# Critical point and exponent from Dlog Padé and differential approximants

## 1. Premises and conventions

A real function $f$ is analytic at $x=0$, where

$$f(x)=\sum_{n\ge 0}a_nx^n,\qquad a_0\ne0 .$$

The coefficients $a_0,\dots,a_N$ are known, and we set $a_n=0$ for $n<0$. We assume that $f$ continues analytically along the positive axis up to a **critical point** $x_*>0$, near which

$$f(x)=U(x)\,\tau^{-\alpha}+V(x),\qquad \tau=1-\frac{x}{x_*}. \tag{1}$$

The **amplitude** $U$ and the **background** $V$ are analytic at $x_*$, and $U(x_*)\neq0$. With this sign convention a positive **exponent** $\alpha$ means a divergence, which we call weak when $\alpha\ll1$. Powers of positive numbers are taken real and positive, and a prime means $d/dx$.

The aim is to estimate $x_*$ and $\alpha$ from the known coefficients. The estimates are written $x_c$ and $\gamma$, to keep them apart from the true values.

## 2. An equation that removes the unknown power

> **Predict.** Which operation turns $\tau^{-\alpha}$ into a rational multiple of itself, so that $\alpha$ becomes a coefficient?

Differentiation does so. Since $\tau'=-1/x_*$, the derivative of $\tau^{-\alpha}$ is $\alpha\tau^{-\alpha}/(x_*\tau)$. Suppose for the moment that $U$ and $V$ are polynomials, with $U(0)\ne0$. The singular part $f-V=U\tau^{-\alpha}$ then has the logarithmic derivative

$$\frac{f'-V'}{f-V}=\frac{U'}{U}+\frac{\alpha}{x_*\tau}.$$

Multiplying by $\tau U(f-V)$ and collecting the terms in $f$ on the left gives

$$\tau U f'-\Big(\tau U'+\frac{\alpha U}{x_*}\Big)f=\tau U V'-\Big(\tau U'+\frac{\alpha U}{x_*}\Big)V. \tag{2}$$

This is an equation of the form

$$Q_1f'+Q_0f=P \tag{3}$$

with polynomials $Q_1$, $Q_0$ and $P$. The critical point appears as a simple zero of $Q_1=\tau U$. The background enters through $P$, which vanishes when $V=0$.

We now reverse the argument: we fit an equation of the form (3) to the series and derive the singularity of its solution.

## 3. Matching the equation to the series

Choose degrees $M\ge1$, $K\ge0$ and $L\ge0$, and write

$$Q_1=1+\sum_{j=1}^{M}q_jx^j,\qquad Q_0=\sum_{k=0}^{K}r_kx^k,\qquad P=\sum_{n=0}^{L}p_nx^n. \tag{4}$$

The condition $Q_1(0)=1$ removes the freedom to multiply (3) by a constant, and it makes the origin a regular point. We include the choice $P=0$ by giving it the label $L=-1$.

> **Predict.** The function (1) depends nonlinearly on $x_*$ and $\alpha$. Are the equations for $q_j$, $r_k$ and $p_n$ nonlinear too? How many series coefficients do they need?

The coefficient of $x^m$ in $f'$ is $(m+1)a_{m+1}$. Equating the coefficients of $x^n$ on the two sides of (3) therefore gives

$$(n+1)a_{n+1}+\sum_{j=1}^{M}q_j\,(n+1-j)\,a_{n+1-j}+\sum_{k=0}^{K}r_k\,a_{n-k}=p_n, \tag{5}$$

with $p_n=0$ for $n>L$. These equations are linear in the unknowns, whose number is

$$N=M+K+L+2 .$$

We impose (5) for $n=0,\dots,N-1$, which uses the coefficients up to $a_N$. The $M+K+1$ equations with $n>L$ contain no $p_n$. We assume that their matrix is nonsingular, so that they fix the $q_j$ and $r_k$ uniquely. The remaining $L+1$ equations then give the $p_n$ directly.

The **differential approximant** $F$ is the solution of

$$Q_1F'+Q_0F=P,\qquad F(0)=a_0. \tag{6}$$

> **Predict.** Through which power of $x$ does $F$ agree with $f$?

By construction, the difference $d=f-F$ satisfies $Q_1d'+Q_0d=O(x^N)$ and $d(0)=0$. If its first nonzero term is $d_mx^m$, the left side begins with $m\,d_mx^{m-1}$, because $Q_1(0)=1$. Hence $m-1\ge N$, and $F$ reproduces all of $a_0,\dots,a_N$.

If $f$ itself obeys an equation (3) with polynomials of the form (4), those polynomials satisfy (5). By uniqueness they are the ones that the matching finds, and then $F=f$.

## 4. The solution near a simple zero of $Q_1$

Assume that $Q_1$ has a positive zero, and that the smallest one, $x_c$, is simple:

$$Q_1(x_c)=0,\qquad Q_1'(x_c)\ne0 .$$

A solution of a linear differential equation continues analytically along any path on which the coefficients are analytic and the leading coefficient is nonzero. Thus $F$ is analytic on $0\le x<x_c$. Put $t=1-x/x_c$, and let $D$ be an open disc about $x_c$ that contains no other zero of $Q_1$.

### Step 1: the homogeneous equation

> **Predict.** Replace $Q_1$ by $Q_1'(x_c)(x-x_c)$ and $Q_0$ by $Q_0(x_c)$. Which power of $t$ solves $Q_1y'+Q_0y=0$?

Because the zero is simple, $Q_0/Q_1$ has at most a simple pole at $x_c$. Separating it gives

$$\frac{Q_0}{Q_1}=\frac{\gamma}{x-x_c}+h(x),\qquad \gamma=\frac{Q_0(x_c)}{Q_1'(x_c)}, \tag{7}$$

where $h$ is analytic in $D$ and on the segment $[0,x_c]$. The homogeneous equation becomes $y'/y=-\gamma/(x-x_c)-h$. Since $(\ln t)'=1/(x-x_c)$, it integrates to

$$y=t^{-\gamma}E(x),\qquad E(x)=\exp\Big[-\int_{x_c}^{x}h(s)\,ds\Big]. \tag{8}$$

The factor $E$ is analytic and nonzero wherever $h$ is analytic in $D$ or on the segment, and $E(x_c)=1$. The predicted power is therefore $t^{-\gamma}$, and the higher terms of $Q_1$ and $Q_0$ supply an analytic factor.

### Step 2: variation of the constant

> **Predict.** Does the right side $P$ change the exponent, or does it add a term of another kind?

Write $F=yu$. Since $y$ solves the homogeneous equation, (6) reduces to $Q_1yu'=P$. With $d/dt=-x_c\,d/dx$ this reads

$$\frac{du}{dt}=t^{\gamma-1}g(t),\qquad g(t)=-\frac{x_c\,t\,P}{Q_1E}. \tag{9}$$

Near the zero, $Q_1=-x_cQ_1'(x_c)\,t+O(t^2)$, so the factor $t$ cancels and $g$ is analytic in $D$. It has a convergent expansion

$$g(t)=\sum_{k\ge0}g_kt^k,\qquad g_0=\frac{P(x_c)}{Q_1'(x_c)} .$$

### Step 3: integration

Suppose that $\gamma$ is none of $0,-1,-2,\dots$, so that no $k+\gamma$ vanishes. Integrating (9) term by term for $t>0$ gives

$$u=C+t^{\gamma}\sum_{k\ge0}\frac{g_k\,t^k}{k+\gamma},$$

with a constant $C$. The numbers $|k+\gamma|$ have a positive lower bound, so this series converges in $D$ as that of $g$ does. On multiplication by $y=t^{-\gamma}E$, the two powers $t^{\gamma}$ and $t^{-\gamma}$ cancel in the second term:

$$F=A(x)\Big(1-\frac{x}{x_c}\Big)^{-\gamma}+B(x), \tag{10}$$

$$A=C\,E,\qquad B=E\sum_{k\ge0}\frac{g_k\,t^k}{k+\gamma}.$$

Both $A$ and $B$ are analytic in $D$. The right side $P$ thus leaves the exponent of (8) unchanged and adds an analytic background. Setting $t=0$ and using (7) gives its critical value,

$$B(x_c)=\frac{g_0}{\gamma}=\frac{P(x_c)}{Q_0(x_c)}. \tag{11}$$

The initial condition fixes $C=A(x_c)$. For $\gamma>0$ we have $u\to C$ as $x\to x_c$, so integrating $u'=P/(Q_1y)$ from the origin gives

$$C=\frac{a_0}{y(0)}+\int_0^{x_c}\frac{P}{Q_1y}\,dx .$$

The integral converges because its integrand is $O(t^{\gamma-1})$. If $C=0$, then $F=B$ is analytic at $x_c$ although $Q_1$ vanishes there.

### Step 4: the excluded exponents

> **Predict.** What replaces the term with $k+\gamma=0$ when $\gamma=-m$ and $m$ is a nonnegative integer?

That term of (9) is $g_m/t$, whose integral is a logarithm. Hence

$$F=E\Big[C\,t^m+g_m\,t^m\ln t+\sum_{k\ne m}\frac{g_k\,t^k}{k-m}\Big].$$

For $g_m\neq0$ this is not of the form (10). In particular, $\gamma=0$ with $P(x_c)\ne0$ gives a logarithmic divergence.

## 5. The case $P=0$: the Dlog Padé approximant

> **Predict.** With $P=0$, which function of $f$ is being approximated by a ratio of polynomials? What is the residue at $x_c$, including its sign?

For $L=-1$ the matching conditions say that $Q_1f'+Q_0f=O(x^{M+K+1})$. The product $Q_1f$ equals $a_0\ne0$ at the origin, so we may divide by it:

$$\frac{d}{dx}\ln|f|=\frac{f'}{f}=-\frac{Q_0}{Q_1}+O(x^{M+K+1}).$$

This is the defining condition of the Padé approximant to $f'/f$ with numerator degree $K$ and denominator degree $M$, called the **Dlog Padé approximant**. If $Q_0(x_c)\ne0$, it has a simple pole at $x_c$, and (7) gives

$$\operatorname*{Res}_{x=x_c}\Big(-\frac{Q_0}{Q_1}\Big)=-\gamma. \tag{12}$$

With $P=0$, equation (9) gives $g=0$, so $B=0$ and $F=a_0\,y/y(0)$. The Dlog Padé approximant thus represents $f$ as a power times an analytic factor, with no additive background.

## 6. The bias caused by a background

To isolate the effect of a background, take $U$ and $V$ in (1) to be constants $U_0$ and $V_0$. Multiplying $f$ by a constant rescales $P$ and leaves $Q_1$ and $Q_0$ unchanged, so we may normalise to $a_0=U_0+V_0=1$. With $\lambda=\alpha U_0$ the function is

$$f=1+\lambda\,\frac{\tau^{-\alpha}-1}{\alpha}. \tag{13}$$

We take $0<\alpha<\lambda<1$. The ratio of background to amplitude, $b=V_0/U_0=\alpha/\lambda-1$, then lies between $-1$ and $0$.

### The local exponent

> **Predict.** The divergent term outgrows the constant as $\tau\to0$. How small must $\tau$ be before the logarithmic derivative shows the exponent $\alpha$?

Define the local exponent as $\gamma_{\rm loc}=(x_*-x)f'/f$, which equals $\alpha$ for a pure power. From $f'=\alpha U_0\tau^{-\alpha-1}/x_*$ we obtain

$$\gamma_{\rm loc}=\frac{\alpha}{1+b\,\tau^{\alpha}}=\alpha-\alpha b\,\tau^{\alpha}+O(\tau^{2\alpha}). \tag{14}$$

It falls from $\lambda$ at $\tau=1$ to $\alpha$ as $\tau\to0$. A rational function approaches a finite limit with an integer power of $\tau$, whereas (14) does so with the power $0<\alpha<1$. Hence $f'/f$ is not rational, and no Dlog Padé approximant of finite degree reproduces it.

For a tolerance $0<\varepsilon<\lambda/\alpha-1$, the condition $\gamma_{\rm loc}=(1+\varepsilon)\alpha$ gives $|b|\tau^\alpha=\varepsilon/(1+\varepsilon)$. The local exponent is therefore within this tolerance for $\tau$ below

$$\tau_\varepsilon=\Big[\frac{\varepsilon}{(1+\varepsilon)\,|b|}\Big]^{1/\alpha}. \tag{15}$$

As $\alpha\to0$ at fixed $\lambda$ and $\varepsilon$, we have $|b|\to1$, and this window shrinks exponentially in $1/\alpha$.

### The lowest Dlog Padé approximant

> **Predict.** The series is taken at $\tau=1$, where $\gamma_{\rm loc}>\alpha$. Will the estimate $\gamma$ be too large or too small?

The binomial expansion of (13) gives

$$a_1=\frac{\lambda}{x_*},\qquad \frac{(n+1)a_{n+1}}{a_n}=\frac{n+\alpha}{x_*}\quad(n\ge1). \tag{16}$$

For $M=1$, $K=0$ and $P=0$, the equations (5) with $n=0$ and $n=1$ are

$$a_1+r_0=0,\qquad 2a_2+(q_1+r_0)a_1=0 .$$

Their solution is $r_0=-\lambda/x_*$ and $q_1=-(1+\alpha-\lambda)/x_*$. The zero of $Q_1$ is $x_c=-1/q_1$, and (7) gives $\gamma=r_0/q_1$. Thus

$$x_c=\frac{x_*}{1+\alpha-\lambda},\qquad \gamma=\frac{\lambda}{1+\alpha-\lambda},\qquad \gamma-\alpha=\frac{(\lambda-\alpha)(1+\alpha)}{1+\alpha-\lambda}. \tag{17}$$

Both errors vanish at $\lambda=\alpha$, where the background is zero. For the negative background considered here, $x_c>x_*$ and $\gamma>\alpha$.

As $\alpha\to0$ at fixed $\lambda$, the function (13) tends to $1-\lambda\ln\tau$, while $\gamma$ tends to $\lambda/(1-\lambda)>0$. The relative error of this estimate therefore grows without bound as the singularity weakens.

## 7. How the polynomial $P$ removes the bias

> **Predict.** A constant background changes one series coefficient. Which one is it, and which of the equations (5) ceases to constrain $Q_1$ and $Q_0$ when $P=p_0$ is allowed?

The constant changes $a_0$. For $M=1$ and $K=L=0$, this coefficient appears in the equation $n=0$, which now serves to fix $p_0=a_1+r_0a_0$. The polynomials $Q_1$ and $Q_0$ follow from $n=1$ and $n=2$:

$$2a_2+(q_1+r_0)a_1=0,\qquad 3a_3+(2q_1+r_0)a_2=0 .$$

Divide the first equation by $a_1$ and the second by $a_2$, and subtract to find $q_1$. Then $x_c=-1/q_1$ and $\gamma=r_0/q_1$ become

$$\frac1{x_c}=\frac{3a_3}{a_2}-\frac{2a_2}{a_1},\qquad \gamma=\frac{2a_2}{a_1}\,x_c-1. \tag{18}$$

Inserting (16) gives $1/x_c=[(2+\alpha)-(1+\alpha)]/x_*=1/x_*$ and $\gamma=\alpha$. For the function (13), the bias has disappeared.

The argument extends to higher degrees. Add to $f$ a polynomial $S$ of degree $s$. With the same $Q_1$ and $Q_0$,

$$Q_1(f+S)'+Q_0(f+S)=P+Q_1S'+Q_0S+O(x^N).$$

If $L\ge\max(M+s-1,\,K+s)$, the extra terms can be absorbed into $P$. The matching then returns the same $Q_1$ and $Q_0$, so $x_c$ and $\gamma$ do not depend on $S$.

## 8. The result and its premises

Let the matching equations (5) be nonsingular, let the smallest positive zero $x_c$ of $Q_1$ be simple, and let $Q_0(x_c)/Q_1'(x_c)$ be none of $0,-1,-2,\dots$. Then near $x_c$ the approximant is

$$\boxed{F=A(x)\Big(1-\frac{x}{x_c}\Big)^{-\gamma}+B(x),\qquad \gamma=\frac{Q_0(x_c)}{Q_1'(x_c)}}$$

with $A$ and $B$ analytic, and the power is present provided $C\neq0$. For $P=0$ the background $B$ vanishes, and the Dlog Padé approximant has its pole at $x_c$ with residue $-\gamma$.

These statements concern $F$. They hold for $f$ as well when $f$ obeys an equation of the chosen degrees. Otherwise $x_c$ and $\gamma$ are the estimates of $x_*$ and $\alpha$ that the coefficients $a_0,\dots,a_N$ yield.

## 9. Numerical illustration: specific heat of a model β-brass

Consider a model alloy of the β-brass kind, with equal numbers of Cu and Zn atoms, on the disordered side of its order–disorder transition. Its assumed parameters are a transition temperature $T_*$ = 750 K, a temperature scale $T_0$ = 600 K and a weak exponent $\alpha$ = 0.1. Its specific heat per atom, $c$, is given the assumed form

$$\frac{c}{k_B}=x\,f(x),\qquad x=\Big(\frac{T_0}{T}\Big)^2,\qquad f={}_2F_1\Big(\frac12,\frac12;1-\alpha;\frac{x}{x_*}\Big),$$

where $k_B$ is Boltzmann's constant and ${}_2F_1$ is Gauss's hypergeometric function. The critical point is $x_*=(T_0/T_*)^2$ = 0.640. All the numbers below belong to this model and are not properties of real CuZn.

For noninteger $\alpha$ and $0<\tau<1$, Gauss's connection formula gives

$$f=U_*\,\tau^{-\alpha}\,{}_2F_1\big(\tfrac12-\alpha,\tfrac12-\alpha;1-\alpha;\tau\big)+V_*\;{}_2F_1\big(\tfrac12,\tfrac12;1+\alpha;\tau\big), \tag{19}$$

$$U_*=\frac1{\sin\pi\alpha},\qquad V_*=\frac{\Gamma(1-\alpha)\,\Gamma(-\alpha)}{\Gamma(\frac12-\alpha)^2}.$$

This has the form (1), with critical amplitude $U_*$ = 3.236 and critical background $V_*$ = −2.321. Since $\tau=(T-T_*)(T+T_*)/T^2$, the specific heat diverges as $(T-T_*)^{-\alpha}$.

The hypergeometric series supplies the high-temperature coefficients:

$$a_0=1,\qquad a_{n+1}=\frac{(n+\frac12)^2}{(n+1)(n+1-\alpha)}\,\frac{a_n}{x_*}.$$

| $n$ | $a_n$ | $n$ | $a_n$ | $n$ | $a_n$ |
|---|---|---|---|---|---|
| 1 | 0.434028 | 4 | 0.553030 | 7 | 1.30338 |
| 2 | 0.401547 | 5 | 0.714213 | 8 | 1.81257 |
| 3 | 0.450731 | 6 | 0.953608 | 9 | 2.55458 |

We insert the unrounded coefficients into (5), with $K=M-1$. The Dlog Padé approximants have $P=0$ and $N=2M$. The inhomogeneous approximants have $L=M-1$ and $N=3M$, and by Section 7 their $x_c$ and $\gamma$ are unaffected by an added constant. Each zero $x_c$ gives an estimated transition temperature $T_c=T_0/\sqrt{x_c}$.

For the inhomogeneous approximant with $M=2$, the equations $n=2,\dots,5$ give

- $q_1$ = 0.58504 and $q_2$ = −3.3532,
- $r_0$ = 0.36522 and $r_1$ = −1.1827.

The equations $n=0$ and $n=1$ then give $p_0$ = 0.7993 and $p_1$ = 0.03286. One zero of $Q_1$ is negative, at −0.466, and the other is $x_c$ = 0.64026. There $Q_0(x_c)$ = −0.3920 and $Q_1'(x_c)$ = −3.709, whose ratio is $\gamma$ = 0.1057.

> **Predict.** The background $V_*$ is negative. If the signs in (17) carry over, on which side of $\alpha$ will the Dlog Padé exponents lie, and on which side of $T_*$ their temperatures?

| Approximant | $M$ | $N$ | $x_c$ | $T_c$ (K) | $\gamma$ | $B(x_c)$ |
|---|---|---|---|---|---|---|
| Dlog Padé | 1 | 2 | 0.706065 | 714.051 | 0.3065 | 0 |
| Dlog Padé | 2 | 4 | 0.656367 | 740.590 | 0.2536 | 0 |
| Dlog Padé | 3 | 6 | 0.646917 | 745.980 | 0.2305 | 0 |
| Inhomogeneous | 1 | 3 | 0.659140 | 739.030 | 0.2196 | -0.303 |
| Inhomogeneous | 2 | 6 | 0.640259 | 749.848 | 0.1057 | -2.093 |
| Inhomogeneous | 3 | 9 | 0.640003 | 749.998 | 0.1001 | -2.315 |

All three Dlog Padé temperatures lie below $T_*$, and all three exponents exceed $2\alpha$. To find the window of Section 6 for this model, replace the two hypergeometric factors in (19) by their value 1 at $\tau=0$, so that $b=V_*/U_*$ = −0.717. For the tolerance $\varepsilon$ = 0.1, equation (15) gives $\tau_\varepsilon$ = 1.07 × 10⁻⁹, and the full function (19) has $\gamma_{\rm loc}$ = 0.110 at that point. The local exponent thus comes within this tolerance of $\alpha$ at $T-T_*$ = 4.0 × 10⁻⁷ K.

The two approximants with $N=6$ use the same coefficients. The Dlog Padé exponent is too large by 131 percent and the inhomogeneous one by 5.7 percent, an error more than ten times smaller. With $N=9$ the inhomogeneous approximant gives $T_c$ = 749.998 K, $\gamma$ = 0.1001 and, from (11), $B(x_c)$ = -2.315, each within one percent of the model's $T_*$, $\alpha$ and $V_*$.

The local exponent $\gamma_{\rm loc}$ of the model with $\alpha$ = 0.1 is plotted against $\tau$, from the full function (19) and from (14) with $b$ = −0.717, together with the two estimates $\gamma$ for $N=6$. The two forms merge at small $\tau$ and fall so slowly that they come within the tolerance $\varepsilon$ = 0.1 of $\alpha$ only at $\tau_\varepsilon$ = 1.07 × 10⁻⁹. The Dlog Padé estimate equals the local exponent far from the critical point, whereas the inhomogeneous one, from the same coefficients, lies closer to $\alpha$ than $\gamma_{\rm loc}$ does even at $\tau_\varepsilon$.

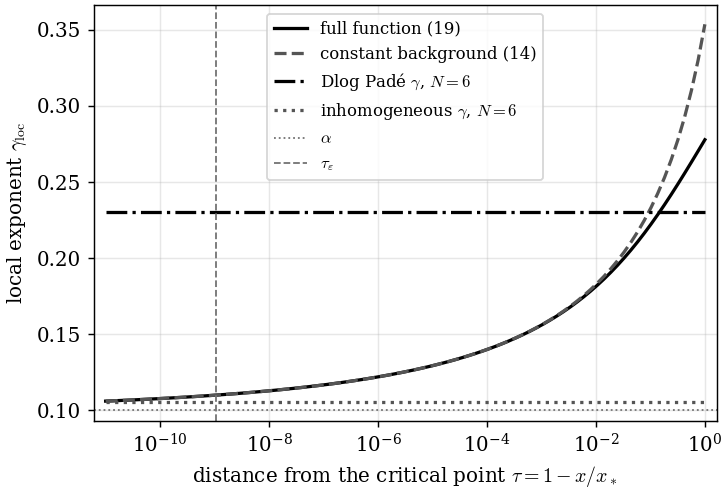

